# Aluminium potential against chloroaluminate composition: limits and scaling

## 1. Model and dimensions

Mix $r$ moles of AlCl₃ with one mole of butylmethylimidazolium chloride, under four premises.

- The mixture is one liquid containing an inert cation and the anions Cl⁻, AlCl₄⁻, Al₂Cl₇⁻ and Al₃Cl₁₀⁻, labelled $n=0,1,2,3$ by their number of aluminium atoms.
- The liquid is ideal: the activity of anion $n$ is its fraction $x_n$ among the anions.
- A pure aluminium electrode is in equilibrium with the liquid at temperature $T$.
- Its potential $E$ is measured against a fixed reference, with any junction potential independent of $r$.

One mole of cations requires one mole of anions, so the charge and aluminium balances are

$$\sum_n x_n=1,\qquad \sum_n n\,x_n=r. \tag{1}$$

Two equilibria link the anions:

$$2\,\mathrm{AlCl_4^-}\rightleftharpoons \mathrm{Cl^-}+\mathrm{Al_2Cl_7^-},\qquad K_a=\frac{x_0x_2}{x_1^2},$$

$$2\,\mathrm{Al_2Cl_7^-}\rightleftharpoons \mathrm{AlCl_4^-}+\mathrm{Al_3Cl_{10}^-},\qquad K_b=\frac{x_1x_3}{x_2^2}.$$

The worked case has $r$ = 1.2 and $T$ = 300 K, with the assumed values $K_a$ = 1 × 10⁻¹⁶ and $K_b$ = 0.001. Its numbers belong to this model.

> **Predict.** What voltage scale can be built from $T$, the gas constant $R$ and the Faraday constant $F$?

$RT$ is an energy per mole and $F$ a charge per mole, so $RT/F$ is a voltage, while $r$, $K_a$ and $K_b$ are pure numbers. For the electrode reaction

$$4\,\mathrm{Al_2Cl_7^-}+3\,e^-\rightleftharpoons \mathrm{Al}+7\,\mathrm{AlCl_4^-},$$

the Nernst equation supplies the dimensionless factor:

$$E-E^0=Uf,\qquad U=\frac{RT}{3F},\qquad f=4\ln x_2-7\ln x_1. \tag{2}$$

Here $E^0(T)$ is the standard potential against the chosen reference. In the worked case $U$ = 8.62 mV.

## 2. The two-anion melt

Take $1<r<2$ and $K_a=K_b=0$, so that $x_0=x_3=0$. Write $\varepsilon=r-1$ and $\delta=2-r$ for the distances to the two ends. The balances (1) give $x_2=\varepsilon$ and $x_1=\delta$, hence

$$E=E^0+\frac{RT}{3F}\left[4\ln(r-1)-7\ln(2-r)\right]. \tag{3}$$

> **Predict.** At which end does a tenfold approach move the potential further?

Expand the logarithm that stays finite, using $\varepsilon+\delta=1$:

$$f=4\ln\varepsilon+7\varepsilon+\tfrac72\varepsilon^2+O(\varepsilon^3)\qquad(\varepsilon\ll1),$$

$$f=-7\ln\delta-4\delta-2\delta^2+O(\delta^3)\qquad(\delta\ll1).$$

To leading order, dividing $\varepsilon$ by ten lowers $E$ by $4U\ln10$ = 79.4 mV. Dividing $\delta$ by ten raises it by more, $7U\ln10$ = 139 mV.

> **Predict.** Does the crossover between these regimes lie at the midpoint, $r=3/2$?

Differentiate (3):

$$\frac{dE}{dr}=U\left(\frac4\varepsilon+\frac7\delta\right). \tag{4}$$

Both terms are positive, so $E$ rises monotonically. They are equal at $\varepsilon=4/11$, which places the crossover at $r=15/11$, below the midpoint.

The slope is smallest where $4/\varepsilon^2=7/\delta^2$, that is, at $\varepsilon=2/(2+\sqrt7)$ or $r$ = 1.431. Its value there is $(2+\sqrt7)^2U$ = 186 mV per unit of $r$.

## 3. What stops the divergences

> **Predict.** Equation (3) diverges at both ends. For a small positive $K_a$, does it fail at $\varepsilon\sim K_a$ or at $\varepsilon\sim\sqrt{K_a}$?

Treat the lower end with $K_b=0$. The definition of $K_a$ is satisfied by

$$x_2=\sqrt{K_a}\,x_1e^{\theta},\qquad x_0=\sqrt{K_a}\,x_1e^{-\theta},$$

with a real parameter $\theta$. The balances become $x_0+x_1+x_2=1$ and $x_2-x_0=\varepsilon$, so

$$\frac1{x_1}=1+2\sqrt{K_a}\cosh\theta,\qquad \sinh\theta=\frac{u}{x_1},\qquad u=\frac{\varepsilon}{2\sqrt{K_a}}.$$

At fixed $u$ and small $K_a$, one iteration gives $\theta=\operatorname{arsinh}u+2u\sqrt{K_a}+O(K_a)$. Insert this in $f=2\ln K_a+4\theta-3\ln x_1$:

$$f=2\ln K_a+4\operatorname{arsinh}u+\sqrt{K_a}\left(8u+6\sqrt{1+u^2}\right)+O(K_a). \tag{5}$$

> **Predict.** Which anion takes the central role of AlCl₄⁻ near $r=2$?

It is Al₂Cl₇⁻. With $K_a=0$, put $x_1=\sqrt{K_b}\,x_2e^{\varphi}$ and $x_3=\sqrt{K_b}\,x_2e^{-\varphi}$. Now $x_1-x_3=\delta$ and $f=-\tfrac72\ln K_b-7\varphi-3\ln x_2$. The same steps, with $v=\delta/(2\sqrt{K_b})$, give

$$f=-\tfrac72\ln K_b-7\operatorname{arsinh}v+\sqrt{K_b}\left(6\sqrt{1+v^2}-14v\right)+O(K_b). \tag{6}$$

For small $z$, $\operatorname{arsinh}z=z-z^3/6+\dots$, and for large positive $z$ it is $\ln 2z+1/(4z^2)+\dots$. The first two terms of (5) and (6) therefore have these limits:

| End | Scaled distance small | Scaled distance large |
|---|---|---|
| Lower, $u$ | $2\ln K_a+4u-\tfrac23u^3$ | $4\ln\varepsilon+4K_a/\varepsilon^2$ |
| Upper, $v$ | $-\tfrac72\ln K_b-7v+\tfrac76v^3$ | $-7\ln\delta-7K_b/\delta^2$ |

Each logarithm gives way to a linear region of finite slope. The crossovers $u=1$ and $v=1$ scale as square roots: they lie at $\varepsilon=2\sqrt{K_a}$ = 2.0 × 10⁻⁸ and $\delta=2\sqrt{K_b}$ = 0.063.

## 4. Equilibrium constants and temperature

At $r=1$ we have $\theta=0$, and at $r=2$ we have $\varphi=0$. Each three-anion model then gives, for any positive value of its constant,

$$f(1)=2\ln K_a+L(K_a),\qquad f(2)=-\tfrac72\ln K_b+L(K_b),$$

where $L(K)=3\ln(1+2\sqrt K)$. With the assumed constants, $E-E^0$ is −635 mV at $r=1$ and 210 mV at $r=2$.

The finite end value at $r=2$ replaces the divergence of (3), as the plot of $E-E^0$ against $r$ at $T$ = 300 K shows by comparing (3) with the exact three-anion solution for $K_a=0$ and $K_b$ = 0.001. The curves run together through the crossover at $r=15/11$ and separate near $v=1$, or $r$ = 1.94, beyond which the three-anion potential approaches 210 mV. The corresponding region at the lower end, only 2.0 × 10⁻⁸ wide for the assumed $K_a$, would be invisible on this scale.

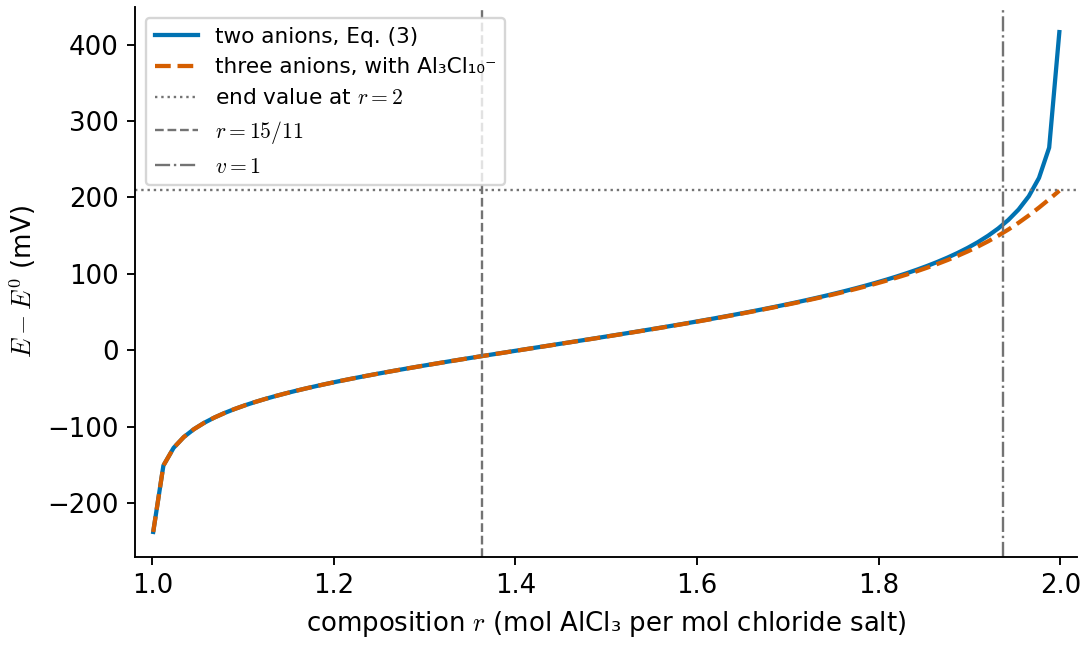

> **Predict.** At what $K$ does $L$ change its form?

The two terms inside the logarithm are equal at $K=1/4$, where the central anion has fraction $1/2$. On either side,

$$L=6\sqrt K-6K+\dots\quad(K\ll\tfrac14),\qquad L=3\ln(2\sqrt K)+\frac{3}{2\sqrt K}+\dots\quad(K\gg\tfrac14).$$

> **Predict.** In (3), $E-E^0$ is proportional to $T$. Do the end values also vanish as $T\to0$ within the model?

Write each constant as $K=e^{-\Delta G/RT}$, taking its standard reaction Gibbs energy $\Delta G$ to be positive and independent of $T$. Then

$$E(1)-E^0=-\frac{2\Delta G_a}{3F}+UL(K_a),\qquad E(2)-E^0=\frac{7\Delta G_b}{6F}+UL(K_b).$$

For $RT\ll\Delta G$, $L\simeq6e^{-\Delta G/2RT}$, so the end values tend to nonzero constants set by the reaction energies. For $RT\gg\Delta G$, $L\simeq3\ln3-\Delta G/RT$, so each three-anion model has the leading term $(RT/F)\ln3$. The crossover $K=1/4$ corresponds to $RT=\Delta G/\ln4$.

## 5. The worked case

At $r$ = 1.2, the two-anion fractions are $x_2$ = 0.20 and $x_1$ = 0.80. The small-$\varepsilon$ expansion approaches (3) as follows:

| Expression for $f$ | $E-E^0$ (mV) |
|---|---|
| $4\ln\varepsilon$ | -55.5 |
| $4\ln\varepsilon+7\varepsilon$ | -43.4 |
| $4\ln\varepsilon+7\varepsilon+\tfrac72\varepsilon^2$ | -42.2 |
| $4\ln\varepsilon-7\ln\delta$ | -42.0 |

The slope (4) is 248 mV per unit of $r$. The composition lies below the crossover $15/11$, and the Al₂Cl₇⁻ term supplies 69.6 % of that slope.

> **Predict.** This melt is nearer to $r=1$ than to $r=2$. Which equilibrium shifts its potential more?

With all four anions, (1) gives $x_2=\varepsilon+x_0-2x_3$ and $x_1=\delta-2x_0+x_3$. To first order in the constants, $x_0=K_a\delta^2/\varepsilon$ and $x_3=K_b\varepsilon^2/\delta$. Linearising (2) gives the correction to (3):

$$\Delta E=U\left[K_a\left(\frac{4\delta^2}{\varepsilon^2}+\frac{14\delta}{\varepsilon}\right)-K_b\left(\frac{7\varepsilon^2}{\delta^2}+\frac{8\varepsilon}{\delta}\right)\right].$$

The linearisation holds for $K_a,K_b\ll1$ and $u,v\gg1$. Here $u$ = 1.0 × 10⁷ and $v$ = 12.6.

The $K_a$ term contributes 1.0 × 10⁻¹³ mV and the $K_b$ term −0.021 mV. With the assumed constants, formation of Al₃Cl₁₀⁻ thus causes the larger shift, although its end of the range is further away. Together the two terms change the value $E-E^0$ = -42.0 mV by less than one part in a thousand.